\section*{Best absorbance for a precise optical flux reading}

\subsection*{Problem}

A titanium beam is monitored by the light that it absorbs from a monochromatic probe. With the shutter closed the detector collects a mean of $N_r$ photoelectrons per reading, with the beam on a mean of $N$. The natural absorbance is
\begin{equation}
A=\ln\frac{N_r}{N}. \label{eq:def}
\end{equation}

\textbf{Data.}
\begin{itemize}
\item One pass through the beam has absorbance $a=0.02$. Mirrors send the light $m=10$ times through the same beam width $L=20$~mm, with $m-1$ reflections of assumed reflectance $r=0.98$ each.
\item With one pass and a closed shutter, a reading collects $N_1=100$ million photoelectrons. The source power and the reading time stay fixed.
\item The detector adds a noise of $s=20000$ photoelectrons rms per reading, independent of the light level.
\item The absorption cross section is assumed to be $\sigma=100$~nm$^2$, and the mean speed of the atoms along the beam is assumed to be $v=1000$~m/s.
\end{itemize}

\textbf{Premises.} The reference $N_r$ is noiseless. The atom density $n$ is uniform over $L$, $\sigma$ is the same in every pass and independent of the light intensity, and $\sigma$, $L$ and $v$ carry no error. Photon shot noise and detector noise are treated separately, each as the sole noise.

\textbf{Find} (a) the flux and its relative error for one pass and for 10 passes; (b) the absorbance of least relative error at a fixed reference; (c) the best number of passes with these mirrors.

\subsection*{Solution, as comments on the steps}

\paragraph{Comment 1: absorbances add, and mirror losses cancel in $A$ but not in the counts.}
Along the light path $\mathrm{d}N/\mathrm{d}x=-n\sigma N$, so one pass transmits the fraction $e^{-a}$ with $a=n\sigma L$. After $m$ passes and $m-1$ reflections,
\begin{equation}
N=N_1r^{\,m-1}e^{-ma},\qquad N_r=N_1r^{\,m-1}. \label{eq:counts}
\end{equation}
Equation (\ref{eq:def}) then gives $A=ma=0.200$. The reflectance has dropped out of $A$, but it still lowers the counts: $N_r=83.4$ million and $N=68.3$ million photoelectrons.

\paragraph{Comment 2: the flux inherits the relative error of $A$.}
The flux is density times mean speed,
\begin{equation}
J=nv=\frac{A\,v}{m\,\sigma L}. \label{eq:flux}
\end{equation}
With the data,
\begin{equation}
J=\frac{0.200\times 1000\ \mathrm{m/s}}{10\times 100\ \mathrm{nm^2}\times 20\ \mathrm{mm}}
=10\ \mathrm{nm^{-2}\,s^{-1}}.
\end{equation}
This value rests on the assumed $\sigma$ and $v$. Since $J$ is proportional to $A$, $\delta J/J=\delta A/A$, and the relative error needs neither of them.

\paragraph{Comment 3: the logarithm turns count noise into relative count noise.}
At fixed $N_r$, equation (\ref{eq:def}) gives $\mathrm{d}A=-\mathrm{d}N/N$. For an rms count noise $\sigma_N\ll N$, first order in $\sigma_N/N$ yields
\begin{equation}
\varepsilon\equiv\frac{\delta J}{J}=\frac{\sigma_N}{N A}. \label{eq:eps}
\end{equation}
Independent photoelectrons obey Poisson statistics, whose variance equals the mean, so shot noise has $\sigma_N=\sqrt N$. Detector noise has $\sigma_N=s$. Inserting $N=N_re^{-A}$,
\begin{equation}
\varepsilon_{\mathrm{shot}}=\frac{e^{A/2}}{A\sqrt{N_r}},\qquad
\varepsilon_{\mathrm{det}}=\frac{s\,e^{A}}{A\,N_r}. \label{eq:two}
\end{equation}
Both are pure numbers, because $s$ and $N_r$ are both counts. Equations (\ref{eq:counts}) and (\ref{eq:two}) answer part (a):

\begin{center}
\begin{tabular}{lcc}
Relative error of the flux & shot noise & detector noise\\ \hline
1 pass, $A=0.02$ & 0.505\,\% & 1.02\,\%\\
10 passes, $A=0.200$ & 0.0605\,\% & 0.146\,\%
\end{tabular}
\end{center}

For 10 passes the absolute errors are $0.00605$ and $0.0146\ \mathrm{nm^{-2}\,s^{-1}}$.

\paragraph{Comment 4: one derivative settles both optima.}
Both errors have the form $\varepsilon=C\,e^{pA}/A$, where $C$ does not depend on $A$ at fixed $N_r$. Shot noise has $p=1/2$, detector noise $p=1$. Then
\begin{equation}
\frac{\mathrm{d}\varepsilon}{\mathrm{d}A}=\varepsilon\left(p-\frac1A\right). \label{eq:der}
\end{equation}
The slope is negative for $A<1/p$ and positive for $A>1/p$. The stationary point is therefore the minimum over all $A>0$:
\begin{equation}
A_{\mathrm{opt}}=\frac1p=
\left\{\begin{array}{ll}
2 & \mbox{(shot noise)},\\
1 & \mbox{(constant detector noise)}.
\end{array}\right. \label{eq:opt}
\end{equation}
The transmissions $e^{-A_{\mathrm{opt}}}$ are 13.5\,\% and 36.8\,\%. This answers part (b).

\paragraph{Comment 5: check which logarithm the instrument uses.}
The values 2 and 1 belong to the natural logarithm. A decadic absorbance $\log_{10}(N_r/N)$ is smaller by the factor $\ln 10$, so the same optima read 0.869 and 0.434 on that scale. The transmissions are unchanged.

\paragraph{Comment 6: how far the reading is from the optimum.}
Inserting $A=1/p$ gives the least error $\varepsilon_{\min}=C\,p\,e$, and hence
\begin{equation}
\frac{\varepsilon(A)}{\varepsilon_{\min}}=\frac{e^{pA-1}}{pA}. \label{eq:pen}
\end{equation}
At $A=0.200$ this ratio is 4.07 for shot noise and 2.25 for detector noise. Both compare readings with the same $N_r$, as when a denser beam supplies the additional absorbance.

\paragraph{Comment 7: extra passes also change the reference.}
Write $\ell=-\ln r=0.0202$ for the loss per reflection. By equation (\ref{eq:two}), $C$ is proportional to $N_r^{-p}$, and $N_r=N_1e^{-(m-1)\ell}$. With the number of passes as the variable,
\begin{equation}
\varepsilon(m)=C_1\,\frac{e^{p[ma+(m-1)\ell]}}{ma}, \label{eq:passes}
\end{equation}
where $C_1$ is the value of $C$ for $N_r=N_1$. Going from one pass to $m$ therefore reduces the error by
\begin{equation}
\frac{\varepsilon(1)}{\varepsilon(m)}=m\,e^{-p(m-1)(a+\ell)}. \label{eq:gain}
\end{equation}
For $m=10$ the factor is 8.35 for shot noise and 6.96 for detector noise. It stays below $m$ because light is lost both in the beam and at the mirrors.

\paragraph{Comment 8: the best number of passes.}
Treating $m$ as continuous, $\mathrm{d}\ln\varepsilon/\mathrm{d}m=p(a+\ell)-1/m$ vanishes at
\begin{equation}
m_{\mathrm{opt}}=\frac{1}{p\,(a+\ell)},\qquad
m_{\mathrm{opt}}\,a=\frac1p\,\frac{a}{a+\ell}. \label{eq:mopt}
\end{equation}
This gives $m_{\mathrm{opt}}=49.7$ for shot noise and 24.9 for detector noise. To select the whole number, use the ratio of successive errors,
\begin{equation}
\frac{\varepsilon(m+1)}{\varepsilon(m)}=e^{p(a+\ell)}\,\frac{m}{m+1}, \label{eq:step}
\end{equation}
which grows with $m$. The error falls while the ratio is below 1 and rises once it is above 1. The turning points are 50 passes for shot noise and 25 for detector noise, with total absorbances 1 and 0.500 and relative errors 0.0270\,\% and 0.107\,\%. This answers part (c).

Both errors fall steeply over the first passes and then go through a broad minimum, which detector noise reaches at fewer passes than shot noise. The curves show $\varepsilon(m)$ from equation (\ref{eq:passes}), with $m$ treated as continuous, for $a=0.02$, $r=0.98$, $N_1=100$ million and $s=20000$ photoelectrons. The vertical lines mark the best whole numbers of passes.

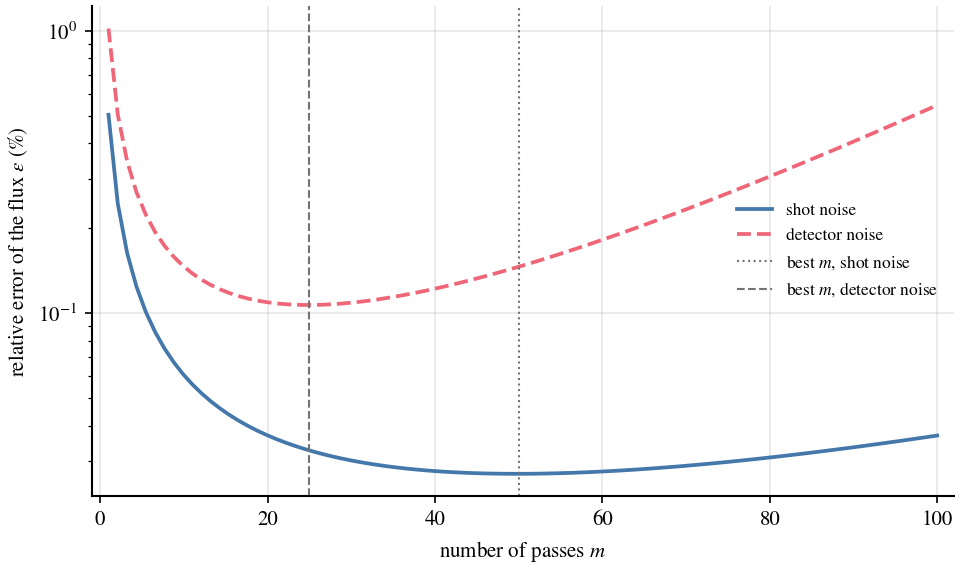

The absorbances in part (c) lie below 2 and 1 because each added pass also costs reference light. For loss-free mirrors $\ell=0$, and equation (\ref{eq:mopt}) returns $m_{\mathrm{opt}}\,a=1/p$, the optimum at a fixed reference.